# What holds the large-gap solution open?

A hybrid functional whose exchange fraction is $\alpha = 1/\epsilon_\infty$ must find its own dielectric constant. In a two-band rocksalt model, exchange of fixed strength $D$ widens the half-gap to $M = M_0 + \alpha D$, with a semilocal gap $2M_0 = 0.5$ eV. Self-consistency then requires $D = (M - M_0)\,\epsilon_\infty$, the quantity plotted here. Ifeoma and Tomasz disagree about the black curve's descent.

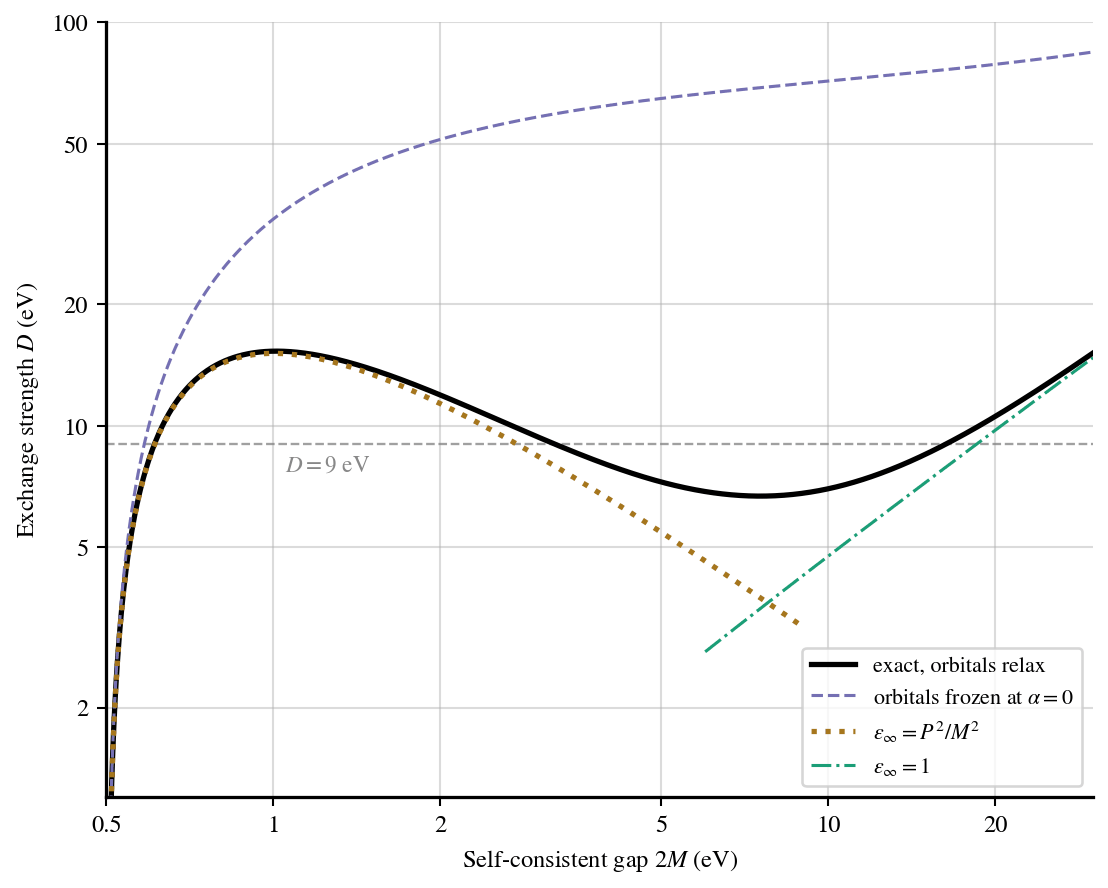

## Denominators or dipoles?

**Tomasz:** The descent shows energy denominators at work. A wider gap weakens screening, which admits more exchange, which widens the gap. That feedback creates the second stable solution.

**Ifeoma:** I see orbitals changing. Follow the grey line to the right, past its first crossing with the black curve. Does it ever meet the blue dashed curve again?

**Tomasz:** No. But those orbitals are frozen.

**Ifeoma:** Only the orbitals. Every transition energy still rises by the full gap opening, so your feedback is in there, and the curve keeps climbing. Now compare the two at a gap of 10 eV. Divide each height by $M - M_0 = 4.75$ eV.

**Tomasz:** That gives $\epsilon_\infty \approx 1.5$ on black and about 15 on blue. Same gap, tenfold difference. So the denominators can't be responsible for it.

**Ifeoma:** Right. They supply at most one inverse power of the opening, which the factor $M - M_0$ cancels. For $D$ to fall, the interband dipoles must shrink too. They do, because a larger $M$ localizes the valence states on one sublattice.

## Which crossings survive?

**Tomasz:** Then why can't the loop settle on the descent?

**Ifeoma:** Nudge the gap upward there. The curve now asks for less $D$ than you have, so the next cycle opens the gap further. On a rising stretch it asks for more, and the gap falls back.

**Tomasz:** And the final rise follows the green line, $\epsilon_\infty = 1$. With almost no screening left to lose, the runaway stops.